Dear colleague,

For your pulsed XeF₂ etch of an open silicon wafer, the exposure t that gives the greatest time-averaged etch rate satisfies

exp(t/τ) = 1 + (t + t_d)/τ, with τ = V/(s v A/4).

Here V is the gas volume of the closed chamber, A the exposed silicon area, s the probability that an XeF₂ molecule striking the silicon is consumed, v the mean molecular speed, and t_d the time spent on pumping and refilling in each cycle. The derivation below starts from the kinetic theory of the gas and ends with your case, τ = 5 s.

PREMISES

(a) Each cycle starts with the same number density n₀ of XeF₂. The chamber is then closed for a time t, pumped out and refilled.

(b) The gas is ideal and well mixed, so that one density n(t) describes the whole volume. Its temperature T is constant, and the molecules arriving at the wafer have a Maxwell velocity distribution.

(c) Silicon is the sole consumer of XeF₂. The quantities s, A and V stay constant during the exposure and from cycle to cycle. The reaction products change none of them.

(d) The net reaction is 2 XeF₂ + Si → 2 Xe + SiF₄, it follows consumption without delay, and the silicon recedes uniformly.

(e) The time t_d is positive and does not depend on t. No silicon is removed during t_d.

STEP 1. THE FLUX TO THE WAFER

Let u be the velocity component towards the wafer and m the molecular mass. The number of molecules arriving per unit area and time is n times the integral of u over u > 0, weighted with the Maxwell distribution of u that is normalised over all u, positive and negative:

J = n √(m/(2πk_BT)) ∫₀^∞ u exp(−mu²/(2k_BT)) du.

The integral equals k_BT/m, so

J = n √(k_BT/(2πm)).

The mean speed follows from the Maxwell distribution of speeds w:

v = 4π (m/(2πk_BT))^(3/2) ∫₀^∞ w³ exp(−mw²/(2k_BT)) dw.

This integral equals 2(k_BT/m)², which gives

v = √(8k_BT/(πm)).

A quarter of this speed is √(k_BT/(2πm)), and therefore

J = n v/4.   (1)

STEP 2. THE DECAY OF THE CHARGE

The wafer receives J A molecules per unit time and consumes the fraction s of them. The chamber holds nV molecules and receives no new ones while it is closed. The balance is

V dn/dt = −s A n v/4.

Division by V turns this into dn/dt = −n/τ, with

τ = V/(s v A/4).   (2)

The solution that starts at n₀ is

n(t) = n₀ exp(−t/τ).   (3)

The number of molecules consumed up to time t is the number lost from the gas, n₀V[1 − exp(−t/τ)].

STEP 3. THE DEPTH PER CYCLE

By premise (d), two consumed molecules remove one silicon atom. If the solid contains N_Si atoms per unit volume, the wafer recedes in one cycle by

h(t) = H [1 − exp(−t/τ)], with H = (1/2) n₀V/(A N_Si).   (4)

The length H is the depth that one charge would yield if it were used up completely. It does not depend on t.

STEP 4. THE TIME-AVERAGED RATE

One cycle lasts t + t_d. After M identical cycles the depth is M h(t) and the elapsed time is M(t + t_d), so M cancels from the average rate:

R(t) = H [1 − exp(−t/τ)]/(t + t_d).   (5)

It is convenient to measure times in units of τ. With x = t/τ and δ = t_d/τ,

R = (H/τ) r(x), where r(x) = [1 − exp(−x)]/(x + δ).   (6)

The prefactor H/τ is the etch rate at the start of an exposure, because dh/dt at t = 0 equals H/τ. The function r is thus the average rate as a fraction of the initial rate.

STEP 5. THE OPTIMUM

The quotient rule gives

r′(x) = [exp(−x)(x + δ) − 1 + exp(−x)]/(x + δ)².

Taking exp(−x) out of the numerator leaves

r′(x) = exp(−x) [δ − g(x)]/(x + δ)², with g(x) = exp(x) − 1 − x.   (7)

The factors exp(−x) and (x + δ)² are positive, so the sign of r′ is the sign of δ − g(x). The function g starts at g(0) = 0. Its derivative exp(x) − 1 is positive for x > 0, and g grows without bound. It therefore passes the value δ once, at a point x*. The average rate rises before x* and falls after it, which makes x* the global maximum over all exposures. The condition g(x*) = δ reads

exp(x*) = 1 + x* + δ.   (8)

In terms of the times themselves, with t* = τx*,

exp(t*/τ) = 1 + (t* + t_d)/τ.   (9)

This is the stated result. The length H has dropped out. Under the premises, changing the filling pressure at fixed τ and t_d changes the depth per cycle but leaves the best exposure where it was.

STEP 6. WHAT THE CONDITION SAYS AT THE CHAMBER

Equation (8) can be written as x* + δ = exp(x*) − 1. Inserting this in (6) gives

r(x*) = [1 − exp(−x*)]/[exp(x*) − 1] = exp(−x*).   (10)

The etch rate at the end of the exposure is dh/dt = (H/τ) exp(−x*). By (10) this equals the average rate over the whole cycle. You should therefore open the pump valve when the momentary etch rate has fallen to the cycle average, idle time included. Before that moment, extending the exposure up to t* at most raises the average; after it, any extension lowers the average.

The same number exp(−x*) is the fraction of the XeF₂ still unreacted when you pump. At the optimum some vapour is thus thrown away, since x* is finite.

STEP 7. SOLVING FOR THE EXPOSURE

Taking the logarithm of (8) suggests the iteration

x_(k+1) = ln(1 + δ + x_k), starting from x₀ = 0.   (11)

It converges for every δ > 0, as follows. Suppose that 0 ≤ x_k < x*. Then g(x_k) < δ, which means exp(x_k) < 1 + δ + x_k, and hence x_(k+1) > x_k. The logarithm increases with its argument, so x_(k+1) < ln(1 + δ + x*) = x*. The iterates rise and stay below x*, and they must have a limit. That limit satisfies (8) and is positive, so it is x*.

The mean value theorem also bounds the error. The derivative of ln(1 + δ + x) is 1/(1 + δ + x), which is at most 1/(1 + δ) for x ≥ 0. Each step therefore shrinks the distance to x* at least by the factor 1 + δ, and

0 < x* − x_k ≤ x*/(1 + δ)^k.   (12)

The first iterate is a lower bound on x*. An upper bound comes from the power series of the exponential, whose terms are positive for x > 0, so that g(x) > x²/2. Together,

ln(1 + δ) < x* < √(2δ).   (13)

STEP 8. HOW THE OPTIMUM MOVES

Differentiating g(x*) = δ with respect to δ gives

dx*/dδ = 1/[exp(x*) − 1].   (14)

This is also dt*/dt_d at fixed τ. It is positive: a slower pump-and-refill sequence calls for a longer exposure.

For a change of τ at fixed t_d, use t* = τ x*(t_d/τ). The chain rule gives

dt*/dτ = x* − δ/[exp(x*) − 1].

Replacing δ by exp(x*) − 1 − x* yields

dt*/dτ = x*/[1 − exp(−x*)] − 1.   (15)

Since 1 − exp(−x) < x for x > 0, the right-hand side is positive. By (2), τ is inversely proportional to the silicon area. A larger open area at the same s, v, V and t_d thus shortens the best exposure.

STEP 9. THE COST OF MISSING THE OPTIMUM

Write (6) as r(x)(x + δ) = 1 − exp(−x) and differentiate twice:

r″(x)(x + δ) + 2r′(x) = −exp(−x).

At x* the term with r′ vanishes and exp(−x*) equals r(x*) by (10). Hence r″(x*)/r(x*) = −1/(x* + δ). For an exposure t* + Δt, the fractional loss of average rate is, to second order in Δt,

loss = (Δt)²/[2τ(t* + t_d)].   (16)

There is no first-order term, because the derivative of R vanishes at t*.

NUMERICAL ILLUSTRATION

Take your τ = 5 s and a pump-and-refill time t_d = 20 s, so δ = 4. The iteration (11), multiplied by τ, gives successively

8.05 s, 9.44 s, 9.65 s, 9.68 s,

and the root of (9) is

t* = 9.68 s.

The bounds (13) place it between 8.05 s and 14.14 s. One cycle lasts 29.7 s. The average rate is 14.4 percent of the initial rate, and the same percentage of the charge is pumped away unreacted.

Two other exposures show what the optimum gains. Stopping after one τ, at 5 s, gives 87.7 percent of the best average rate. Waiting for five τ, at 25 s, uses 99.3 percent of the charge but gives 76.6 percent of the best average rate.

For a timing error of 1 s, equation (16) predicts a loss of 0.34 percent. Equation (5) itself gives 0.37 percent if the exposure is too short by that amount and 0.31 percent if it is too long.

Doubling the silicon area at the same V, s, v and t_d halves τ to 2.50 s. The best exposure then becomes 6.09 s, shorter as (15) requires.

To turn these fractions into depths, let the chamber have V = 0.01 m³, the wafer an exposed area A = 300 cm², and the gas a temperature of 300 K. The XeF₂ mass of 169.29 amu gives v = 194 m/s. Equation (2) then says that your τ corresponds to a consumption probability s = 0.00138, below one as a probability must be.

Let the filling pressure of XeF₂ be 1 torr. The ideal gas law n₀ = p₀/(k_BT) gives n₀ = 3.22 × 10¹⁶ cm⁻³. For the solid I use an assumed atomic density N_Si = 5 × 10²² cm⁻³, so the depths that follow are those of the model. A fully used charge would remove H = 107 nm. At the optimum, one cycle removes

h(t*) = 91.8 nm,

and the time-averaged etch rate is

R(t*) = 3.09 nm/s.

The momentary rate starts at 21.5 nm/s and has fallen to R(t*) when the exposure ends, at t* = 9.68 s.

The falling curve of the momentary rate crosses each curve of the average rate at its maximum, and this maximum is lower and comes later when t_d is longer. The rates are plotted against the exposure t for t_d = 5, 10 and 20 s, with τ = 5 s and the chamber, wafer and filling held as above. The vertical line marks t* for your t_d = 20 s.

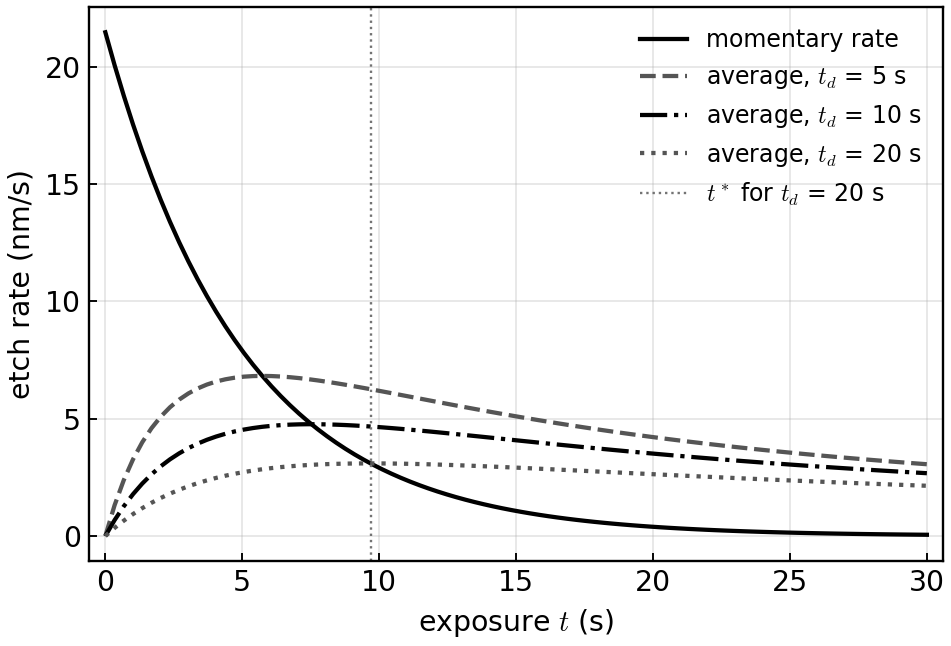

